Dear Clara,

Two drift stripes of different length, carrying the same current density at the same temperature, yield two quantities. One is $v_\infty$, the edge velocity with the back-flow removed. The other is $L_c$, the length at which back-flow brings the edge to rest. The first fixes the product $D_{\mathrm{eff}}Z^*$, and the threshold stress drops out of it. I derive both from the atomic flux, follow your reading errors through the formulas, and end with numbers for Au stripes of 50 and 200~$\mu$m on Mo at 300~$^\circ$C.

\section*{Signs and premises}

Let $x$ run along the Au stripe from the cathode edge at $x=0$, where electrons enter the stripe, to the anode edge at $x=L$. The current density in the Au has magnitude $j>0$, the elementary charge is $e>0$, and $\rho$ is the resistivity of the stripe. Conventional current flows against $x$, so the electric field has the component $-\rho j$ along $x$. Stress $\sigma$ is positive in tension. Effective charge numbers carry their sign: a negative one means a force towards the anode.

The premises are these.
\begin{enumerate}
\item The Mo layer conducts but does not migrate. The values of $j$, $\rho$ and $T$ are uniform along each stripe and equal in both stripes.
\item Atoms move along parallel paths $i$, such as grain boundaries, the Au/Mo interface and the lattice. Path $i$ takes up the fraction $f_i$ of the cross-section and has diffusivity $D_i$ and charge number $Z_i$. These values are uniform and equal in both stripes. Each path holds $1/\Omega$ atoms per volume, where $\Omega$ is the atomic volume, and the mobility obeys the Einstein relation $D_i/(kT)$.
\item All paths share one stress $\sigma(x)$, and the chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$ with constant $\mu_0$.
\item The cathode edge is free, so $\sigma(0)=0$. The anode end releases no atoms until its compression reaches the threshold $\sigma_{\mathrm{th}}>0$. While it releases atoms, $\sigma(L)=-\sigma_{\mathrm{th}}$. The threshold is the same in both stripes. Released atoms form hillocks at the anode edge, which stays in place.
\item The stress transient is over at each reading: the same total flux passes through every cross-section. The cathode edge recedes as a straight front of constant height.
\item The flux-weighted charge number $Z^*$, defined below, is negative, so the electron wind drives atoms to the anode.
\end{enumerate}

\section*{From the paths to one flux}

An atom on path $i$ feels the electromigration force $Z_ie(-\rho j)$ and the force $-d\mu/dx=\Omega\,d\sigma/dx$. Multiplying the total force by the mobility and the atomic density gives the flux density on that path. The average over the cross-section is
\begin{equation}
J=\sum_i f_i\,\frac{D_i}{\Omega kT}\left(-Z_ie\rho j+\Omega\frac{d\sigma}{dx}\right).
\label{eq:paths}
\end{equation}
The stress gradient is common to all paths and comes out of the sum. With the definitions
\begin{equation}
D_{\mathrm{eff}}=\sum_i f_iD_i,\qquad
Z^*=\frac{\sum_i f_iD_iZ_i}{\sum_i f_iD_i},
\label{eq:defs}
\end{equation}
the flux takes the form it would have for a single path:
\begin{equation}
J=\frac{D_{\mathrm{eff}}}{\Omega kT}\left(F+\Omega\frac{d\sigma}{dx}\right),
\qquad F=-Z^*e\rho j>0.
\label{eq:flux}
\end{equation}
The product you are after is therefore $D_{\mathrm{eff}}Z^*=\sum_i f_iD_iZ_i$, a sum over paths in which each path enters with its own charge number.

\section*{The steady edge velocity}

By premise 5, $J$ does not depend on $x$. The coefficients in \eqref{eq:flux} are uniform as well, so $d\sigma/dx$ is constant and the stress is linear in $x$. While the anode releases atoms, the two end values of premise 4 fix the slope:
\begin{equation}
\sigma(x)=-\sigma_{\mathrm{th}}\frac{x}{L},\qquad
\frac{d\sigma}{dx}=-\frac{\sigma_{\mathrm{th}}}{L}.
\label{eq:stress}
\end{equation}
Compression grows towards the anode and pushes atoms back towards the cathode. This is the back-flow. A stress present before the test does not enter, because the end values alone determine the steady profile.

In a time $dt$ the cathode edge recedes by $v\,dt$ and gives up $v\,dt/\Omega$ atoms per unit cross-section. The flux carries away $J\,dt$ atoms per unit cross-section. Hence $v=\Omega J$, and inserting \eqref{eq:stress} into \eqref{eq:flux} gives
\begin{equation}
v(L)=\frac{D_{\mathrm{eff}}}{kT}\left(F-\frac{\Omega\sigma_{\mathrm{th}}}{L}\right)
=v_\infty\left(1-\frac{L_c}{L}\right),
\label{eq:v}
\end{equation}
with
\begin{equation}
v_\infty=-\frac{D_{\mathrm{eff}}Z^*e\rho j}{kT},\qquad
L_c=\frac{\Omega\sigma_{\mathrm{th}}}{-Z^*e\rho j}.
\label{eq:vinf}
\end{equation}
Both quantities contain $j$, and $v_\infty$ contains $T$ explicitly and through the diffusivities. This is why the two stripes have to share $j$ and $T$.

It remains to settle when the anode releases atoms. Suppose $L\le L_c$ and atoms leave. Then \eqref{eq:v} gives $J\le0$, which contradicts atoms leaving at the anode. So none leave, $J=0$ at $x=L$ and hence everywhere, and the edge stands still. Now suppose $L>L_c$ and no atoms leave. Then $J=0$ requires $d\sigma/dx=-F/\Omega$, so that $\sigma(L)=-FL/\Omega<-\sigma_{\mathrm{th}}$, which premise 4 excludes. So atoms leave, and \eqref{eq:v} holds for every $L>L_c$.

\section*{Two lengths, two unknowns}

Take $L_1<L_2$ and let both edges move, $v_1>0$ and $v_2>0$. Multiplying \eqref{eq:v} by the length turns it into a straight line:
\begin{equation}
L\,v=v_\infty L-v_\infty L_c .
\label{eq:line}
\end{equation}
Plotted against $L$, the product $Lv$ has slope $v_\infty$ and crosses zero at $L=L_c$. Writing \eqref{eq:line} for each stripe and subtracting removes the back-flow term, since $v_\infty L_c$ is the same in both:
\begin{equation}
v_\infty=\frac{L_1v_1-L_2v_2}{L_1-L_2}.
\label{eq:res1}
\end{equation}
To find $L_c$, solve \eqref{eq:line} for stripe 1 and insert \eqref{eq:res1}:
\begin{align}
L_c&=L_1-\frac{L_1v_1}{v_\infty}
=\frac{L_1(L_1v_1-L_2v_2)-L_1v_1(L_1-L_2)}{L_1v_1-L_2v_2}\nonumber\\
&=\frac{L_1L_2(v_1-v_2)}{L_1v_1-L_2v_2}.
\label{eq:res2}
\end{align}
For $v_2>v_1$ the numerator and denominator are both negative, so $L_c$ is positive. The first form in \eqref{eq:res2} also shows $L_c<L_1$, as it must be when the short stripe drifts.

The first relation in \eqref{eq:vinf} now gives the intrinsic product:
\begin{equation}
D_{\mathrm{eff}}Z^*=-\frac{kT}{e\rho j}\,
\frac{L_2v_2-L_1v_1}{L_2-L_1}.
\label{eq:product}
\end{equation}
Neither $\sigma_{\mathrm{th}}$ nor $\Omega$ appears. You need the two lengths, the two velocities, $T$, $j$ and $\rho$. The second relation gives
\begin{equation}
\frac{\Omega\sigma_{\mathrm{th}}}{|Z^*|}=e\rho jL_c .
\label{eq:threshold}
\end{equation}
The pair of stripes thus yields $D_{\mathrm{eff}}$ and $Z^*$ as a product, and $\Omega\sigma_{\mathrm{th}}$ and $Z^*$ as a quotient. It does not separate them, because the velocities in \eqref{eq:v} depend on these two combinations.

Two readings determine the two unknowns and leave nothing over to test the straight line. A third stripe of length $L_3>L_c$ provides the test: its velocity has to be $v_\infty(1-L_c/L_3)$.

\section*{If the short stripe does not move}

A reading $v_1=0$ with $v_2>0$ says $L_1\le L_c<L_2$. From \eqref{eq:v} for stripe 2,
\begin{equation}
v_\infty=\frac{L_2v_2}{L_2-L_c}\ge\frac{L_2v_2}{L_2-L_1}.
\label{eq:bound}
\end{equation}
Setting $v_1=0$ in \eqref{eq:res1} and \eqref{eq:res2} returns $L_2v_2/(L_2-L_1)$ and $L_1$. In this case the formulas deliver lower bounds on $v_\infty$ and $L_c$ instead of their values.

\section*{Which length to insert}

The stripe shortens while you time it. Suppose the edge recedes by $d$ in a time $t$, and let $L$ be the length halfway through. Premise 5 makes \eqref{eq:v} hold at each instant, so for $d/2<L-L_c$
\begin{equation}
t=\int_{L-d/2}^{L+d/2}\frac{dL'}{v(L')}
=\frac{1}{v_\infty}\left[d+L_c\ln\frac{L-L_c+d/2}{L-L_c-d/2}\right].
\label{eq:time}
\end{equation}
The logarithm is odd in $d$. Its expansion is $d/(L-L_c)+d^3/[12(L-L_c)^3]+\dots$, and division by $d$ gives
\begin{equation}
\frac{t}{d}=\frac{1}{v(L)}\left[1+\frac{L_c\,d^2}{12\,L\,(L-L_c)^2}+\dots\right].
\label{eq:mid}
\end{equation}
The mean velocity $d/t$ therefore equals the velocity at the halfway length up to a term of second order in $d$. Insert the halfway lengths as $L_1$ and $L_2$.

\section*{How reading errors pass through}

Let the velocities have independent errors with the same relative standard deviation $s$, and let the lengths be free of error. To first order in $s$ I need the derivatives
\begin{equation}
\frac{\partial v_\infty}{\partial v_1}=-\frac{L_1}{L_2-L_1},\qquad
\frac{\partial v_\infty}{\partial v_2}=\frac{L_2}{L_2-L_1},
\end{equation}
and, with $N=L_2v_2-L_1v_1$,
\begin{equation}
\frac{\partial L_c}{\partial v_1}=-\frac{L_1L_2(L_2-L_1)v_2}{N^2},\qquad
\frac{\partial L_c}{\partial v_2}=\frac{L_1L_2(L_2-L_1)v_1}{N^2}.
\end{equation}
Adding the two contributions in quadrature, with $\delta v_1=sv_1$ and $\delta v_2=sv_2$, gives
\begin{equation}
\frac{\delta v_\infty}{v_\infty}=s\,\frac{\sqrt{(L_1v_1)^2+(L_2v_2)^2}}{N},
\qquad
\delta L_c=\sqrt2\,s\,\frac{L_1L_2(L_2-L_1)v_1v_2}{N^2}.
\label{eq:errors}
\end{equation}
If $T$, $\rho$ and $j$ are free of error, $D_{\mathrm{eff}}Z^*$ has the same relative error as $v_\infty$, because \eqref{eq:product} is proportional to it. As the two lengths approach each other, $N=v_\infty(L_2-L_1)$ tends to zero and the relative error of $v_\infty$ diverges. Well-separated lengths avoid this.

\section*{Numbers for your two stripes}

Take halfway lengths $L_1=$~50~$\mu$m and $L_2=$~200~$\mu$m at 300~$^\circ$C, with $j=$~0.01~A\,$\mu$m$^{-2}$ in the Au. For the example I invent the readings $v_1=$~0.060~nm\,s$^{-1}$ and $v_2=$~0.090~nm\,s$^{-1}$, each with a relative standard deviation of 3~percent and each timed over a recession of 2~$\mu$m. The resistivity of the stripe is an assumed 50~$\Omega$\,nm. The results below belong to this model pair of stripes and are not measured properties of gold.

Equations \eqref{eq:res1} and \eqref{eq:res2} give
\begin{center}
$v_\infty=$~0.100~nm\,s$^{-1}$, \qquad $L_c=$~20~$\mu$m.
\end{center}
By \eqref{eq:errors} the standard deviations are 3.6~percent for $v_\infty$ and 1.5~$\mu$m for $L_c$. In the short stripe the correction in \eqref{eq:mid} amounts to 0.015~percent. In both stripes it is less than one hundredth of the reading error, so the halfway lengths serve.

The zero of the Celsius scale lies at 273.15~K. With $kT=$~49.4~meV and a field $\rho j=$~500~V\,m$^{-1}$, equation \eqref{eq:product} gives a negative $D_{\mathrm{eff}}Z^*$ of magnitude
\begin{center}
$|D_{\mathrm{eff}}Z^*|=$~9880~nm$^2$\,s$^{-1}$.
\end{center}
Had you ignored back-flow and put $v_1$ in place of $v_\infty$, you would have found 0.60 of this magnitude. The long stripe alone would have given 0.90 of it. Equation \eqref{eq:threshold} gives $\Omega\sigma_{\mathrm{th}}/|Z^*|=$~10~meV. A third stripe of 100~$\mu$m under the same conditions should drift at 0.0800~nm\,s$^{-1}$ if the premises hold.

The straight line through the two invented readings crosses zero at $L_c$, and the predicted third stripe lies on it. Plotted is $Lv$ against $L$ from \eqref{eq:line}, with $j=$~0.01~A\,$\mu$m$^{-2}$ and the temperature of 300~$^\circ$C held fixed. Below $L_c$ the line is only an extrapolation, because the edge stands still there.

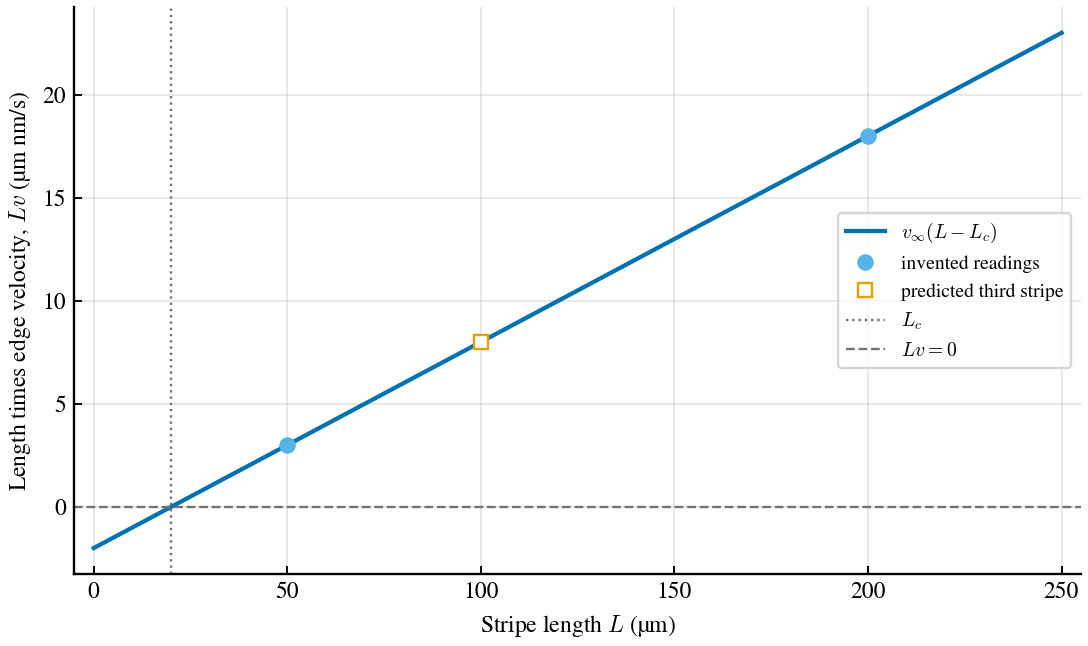

Martin